\section*{Dephasing exponent of the harmonic exchange model}

\subsection*{Premises and conventions}

An adsorbed molecule has a high-frequency stretch, with lowering operator $a$, and a low-frequency exchange mode, with lowering operator $b$. The frequency of the stretch depends linearly on the number of quanta in the exchange mode:
\begin{equation}
\frac{H}{\hbar}=\Omega\,a^\dagger a+\omega\,b^\dagger b+d\,a^\dagger a\,b^\dagger b .
\label{eq:H}
\end{equation}
Here $\Omega$ is the angular frequency of the stretch when the exchange mode is empty, and the real number $d$ is the shift per exchange quantum, of either sign. The exchange mode is coupled to a thermal bath through the Lindblad terms
\begin{equation}
\begin{aligned}
\mathcal D\rho={}&g(n+1)\left(b\rho b^\dagger-\tfrac12 b^\dagger b\rho-\tfrac12\rho b^\dagger b\right)\\
&+gn\left(b^\dagger\rho b-\tfrac12 bb^\dagger\rho-\tfrac12\rho bb^\dagger\right),
\end{aligned}
\label{eq:D}
\end{equation}
with $g>0$ and the Bose occupation
\begin{equation}
n=\frac{1}{\exp(\hbar\omega/k_{\mathrm B}T)-1}.
\label{eq:bose}
\end{equation}
The following premises complete the model.
\begin{enumerate}
\item The rates in \eqref{eq:D} are the same in both states of the stretch.
\item The stretch has no energy relaxation of its own, so that all decay found below is pure dephasing.
\item A short pulse at $t=0$ creates a coherence between the stretch states $|1\rangle$ and $|0\rangle$ and leaves the exchange mode in its thermal state.
\item The master equation defines a semigroup, so that the initial operator fixes the solution.
\end{enumerate}
Without the stretch excitation, \eqref{eq:D} gives $d\langle b^\dagger b\rangle/dt=-g(n+1)\langle b^\dagger b\rangle+gn(\langle b^\dagger b\rangle+1)=-g(\langle b^\dagger b\rangle-n)$. Hence $g$ is the energy relaxation rate of the exchange mode; its amplitude decays at $g/2$. The dimensionless coupling is $u=d/g$.

\subsection*{Equation for the coherence}

Let $\sigma=\langle1|\rho|0\rangle$, an operator on the exchange mode. The Hamiltonian acts on its left side with the stretch excited and on its right side with the stretch in its ground state:
\begin{equation}
\dot\sigma=-i\left[\Omega\sigma+(\omega+d)\,b^\dagger b\,\sigma-\omega\,\sigma\,b^\dagger b\right]+\mathcal D\sigma .
\end{equation}
In the number states $|m\rangle$ of the exchange mode, the two terms in $\omega$ cancel on the diagonal. The matrix elements $\langle m|b\sigma b^\dagger|m\rangle=(m+1)\sigma_{m+1,m+1}$ and $\langle m|b^\dagger\sigma b|m\rangle=m\,\sigma_{m-1,m-1}$ show that diagonal elements couple to diagonal elements alone. With $p_m=e^{i\Omega t}\sigma_{mm}$,
\begin{equation}
\begin{aligned}
\dot p_m={}&-i\,d\,m\,p_m+g(n+1)\left[(m+1)p_{m+1}-m\,p_m\right]\\
&+gn\left[m\,p_{m-1}-(m+1)p_m\right].
\end{aligned}
\label{eq:master}
\end{equation}
The coherence of the stretch is the trace over the exchange mode, $C(t)=\sum_m p_m(t)$. Its normalisation is $C(0)=1$, so the thermal start reads
\begin{equation}
p_m(0)=\frac{1}{n+1}\left(\frac{n}{n+1}\right)^m .
\label{eq:start}
\end{equation}

\subsection*{A geometric distribution stays geometric}

Insert $p_m=A(t)\,z(t)^m$ into \eqref{eq:master}. The left side is $\dot A z^m+A\,m z^{m-1}\dot z$. On the right side, the terms without a factor $m$ are $A z^m[g(n+1)z-gn]$, and those proportional to $m$ are
\begin{equation}
A\,m z^{m-1}\left[-i\,d\,z+g(n+1)(z^2-z)+gn(1-z)\right].
\end{equation}
The equation therefore holds for every $m$ if
\begin{align}
\dot A&=g\left[(n+1)z-n\right]A,\label{eq:A}\\
\dot z&=g\left[(n+1)z^2-(2n+1+iu)z+n\right].\label{eq:z}
\end{align}
The start \eqref{eq:start} has this form, with $A(0)=1/(n+1)$ and $z(0)=n/(n+1)$.

The sum over $m$ requires $|z|<1$. Let $w=|z|$. The term in $iu$ drops out of $\mathrm{Re}(z^*\dot z)$, and $\mathrm{Re}\,z\le w$, so
\begin{equation}
\begin{aligned}
\frac{d(w^2)}{dt}&=2g\left\{\left[(n+1)w^2+n\right]\mathrm{Re}\,z-(2n+1)w^2\right\}\\
&\le 2g\,w(1-w)\left[n-(n+1)w\right].
\end{aligned}
\end{equation}
For $n/(n+1)<w<1$ the bound is negative. Since $w$ starts at $n/(n+1)$, it cannot rise above this value. Thus $|z|\le n/(n+1)<1$ at all times, the solution of \eqref{eq:z} exists for all $t\ge0$, and by \eqref{eq:A} $A$ remains finite and nonzero. The geometric series gives
\begin{equation}
C(t)=\frac{A(t)}{1-z(t)} .
\label{eq:CA}
\end{equation}

\subsection*{Linear equations for the inverse coherence}

Define $q=1/A$ and $r=z/A$. From \eqref{eq:A}, $\dot q=-\dot A/A^2=g[nq-(n+1)r]$. For $r$,
\begin{equation}
\dot r=\frac{\dot z}{A}-\frac{z\dot A}{A^2}
=\frac{g}{A}\left[(n+1)z^2-(2n+1+iu)z+n-(n+1)z^2+nz\right],
\end{equation}
in which the quadratic terms cancel. The result is a linear system with constant coefficients:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}q\\ r\end{pmatrix}
=g\begin{pmatrix}n&-(n+1)\\ n&-(n+1+iu)\end{pmatrix}
\begin{pmatrix}q\\ r\end{pmatrix},\qquad
\begin{pmatrix}q(0)\\ r(0)\end{pmatrix}=\begin{pmatrix}n+1\\ n\end{pmatrix}.
\label{eq:lin}
\end{equation}
By \eqref{eq:CA}, the inverse coherence is $1/C=q-r$.

The matrix in \eqref{eq:lin}, including its factor $g$, has trace $-g(1+iu)$ and determinant $g^2[-n(n+1+iu)+n(n+1)]=-inug^2$. Its eigenvalues satisfy
\begin{equation}
\lambda^2+g(1+iu)\lambda-inug^2=0 .
\label{eq:char}
\end{equation}
Let
\begin{equation}
S=\sqrt{(1+iu)^2+4inu}
\end{equation}
be the principal root. The radicand has imaginary part $2u(2n+1)$, which vanishes at $u=0$ alone, where the radicand is 1. It never lies on the negative real axis or at zero, and therefore $\mathrm{Re}\,S>0$. The two roots of \eqref{eq:char} are distinct:
\begin{equation}
\lambda_+=L,\qquad \lambda_-=L-gS,\qquad
L=\frac g2\left[\sqrt{(1+iu)^2+4inu}-1-iu\right].
\label{eq:L}
\end{equation}

\subsection*{The slowest exponent}

The inverse coherence has the form $1/C=c_+e^{Lt}+c_-e^{(L-gS)t}$. Its initial value is 1, and \eqref{eq:lin} gives its initial slope as $\dot q(0)-\dot r(0)=iug\,r(0)=inug$. These two conditions yield
\begin{equation}
c_\pm=\frac12\left[1\pm\frac{1+iu(2n+1)}{S}\right],\qquad
c_+c_-=\frac{n(n+1)u^2}{S^2}.
\label{eq:c}
\end{equation}
For $n>0$ and $u\ne0$ the product is nonzero, so $c_+\ne0$. For $n=0$ or $u=0$, $S=1+iu(2n+1)$ and $c_+=1$. In every case
\begin{equation}
C(t)=\frac{e^{-Lt}}{c_++c_-e^{-gSt}} .
\label{eq:C}
\end{equation}
Once $|c_-/c_+|\,e^{-g\,\mathrm{Re}(S)\,t}<1$, the denominator can be expanded in a geometric series:
\begin{equation}
C(t)=\frac1{c_+}\sum_{k=0}^{\infty}\left(-\frac{c_-}{c_+}\right)^k e^{-(L+kgS)t}.
\end{equation}
Each step in $k$ raises the decay rate by $g\,\mathrm{Re}\,S>0$. The slowest component is $k=0$, and it decays as $e^{-Lt}$ with $L$ from \eqref{eq:L}.

The full coherence carries the factor $e^{-i\Omega t}$. Its slowest component oscillates at $\Omega+\mathrm{Im}\,L$ and its amplitude decays at $\mathrm{Re}\,L$. Thus $\mathrm{Re}\,L$ is the dephasing rate, and $\mathrm{Im}\,L$ is the line shift from $\Omega$, positive towards higher frequency. At a detuning $\Delta$ from $\Omega$, the one-sided Fourier integral of $e^{-Lt}$ is $1/(L-i\Delta)$. Its squared modulus is a Lorentzian centred at $\Delta=\mathrm{Im}\,L$ with full width $2\,\mathrm{Re}\,L$ at half maximum. In wavenumbers this full width is $\mathrm{Re}\,L/(\pi c)$, and the shift is $\mathrm{Im}\,L/(2\pi c)$.

\subsection*{Real form and limits}

Write $S=X+iY$. Equating the parts of $S^2$ gives $X^2-Y^2=1-u^2$ and $XY=u(2n+1)$. Elimination of $Y$ leaves a quadratic equation for $X^2$, whose positive root gives
\begin{equation}
X=\left\{\frac{1-u^2+\sqrt{(1-u^2)^2+4u^2(2n+1)^2}}{2}\right\}^{1/2},
\end{equation}
\begin{equation}
\mathrm{Re}\,L=\frac g2(X-1),\qquad
\mathrm{Im}\,L=\frac d2\left(\frac{2n+1}{X}-1\right).
\label{eq:real}
\end{equation}
The inner root is at least $\sqrt{(1-u^2)^2+4u^2}=1+u^2$. Hence $X\ge1$ and $\mathrm{Re}\,L\ge0$. At fixed $u\ne0$, $X$ increases with $n$, so the dephasing rate rises with temperature when $g$ and $d$ are held constant.

Multiplying numerator and denominator of \eqref{eq:L} by $S+1+iu$ gives the equivalent form
\begin{equation}
L=\frac{2inug}{S+1+iu}.
\label{eq:rat}
\end{equation}
For $u\to0$ at fixed $n$, $S=1+iu(2n+1)+O(u^2)$, and \eqref{eq:rat} becomes
\begin{equation}
L=i\,n\,d+\frac{n(n+1)d^2}{g}+O(gu^3).
\label{eq:fast}
\end{equation}
In this fast-exchange limit the shift is the thermal mean $nd$, and the dephasing rate falls as $1/g$ at fixed $d$. For $|u|\to\infty$ at fixed $n$ and $g$, $S^2/(iu)^2\to1$. Since $XY=u(2n+1)$ and $X>0$, $Y$ has the sign of $u$, so $S/(iu)\to1$. Equation \eqref{eq:rat} then gives $L\to gn$, which is the rate in \eqref{eq:master} at which the exchange mode leaves its ground state.

\subsection*{Numerical illustration: a model of bridge-bonded CO on Ni(111)}

The C--O stretch is coupled to one exchange mode, a frustrated motion of the molecule against the surface. The model assumes an exchange-mode wavenumber of 200 cm$^{-1}$, a shift per quantum $d/(2\pi c)$ of −10 cm$^{-1}$ and an energy relaxation rate $g$ of 4 ps$^{-1}$, all independent of temperature. These values give $u=d/g$ equal to −0.471. The occupation follows from \eqref{eq:bose}, and the width and shift from \eqref{eq:L}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $n$ & $\mathrm{Re}\,L$ (ps$^{-1}$) & full width (cm$^{-1}$) & shift (cm$^{-1}$)\\
\hline
100 & 0.0596 & 0.0438 & 0.465 & −0.476\\
200 & 0.311 & 0.233 & 2.47 & −2.26\\
300 & 0.621 & 0.461 & 4.90 & −4.11\\
\hline
\end{tabular}
\end{center}

At 300 K the fast-exchange terms in \eqref{eq:fast} would give a full width of 9.49 cm$^{-1}$ and a shift of −6.21 cm$^{-1}$. Both are larger in magnitude than the values from \eqref{eq:L}. For the assumed parameters, the model's pure-dephasing width at 300 K is therefore 4.90 cm$^{-1}$, with a line shift of −4.11 cm$^{-1}$ relative to the empty exchange mode.

How does the dephasing width change with the energy relaxation rate $g$ of the exchange mode? The full width from \eqref{eq:L} is plotted against $g$ together with the widths from its two limiting rates, $gn$ and $n(n+1)d^2/g$, at 300 K with the exchange-mode wavenumber held at 200 cm$^{-1}$ and the shift per quantum at −10 cm$^{-1}$. The width follows $gn$ when relaxation is slow, passes through a maximum that lies well below the crossing of the two limits, and then falls towards the fast-exchange result.

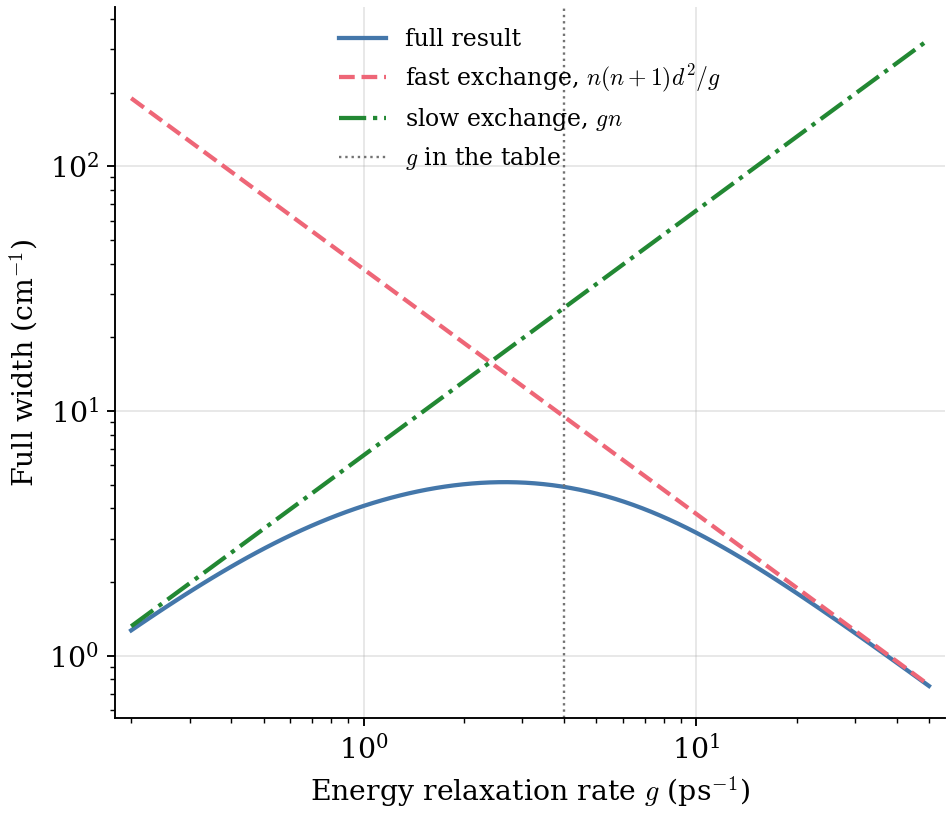

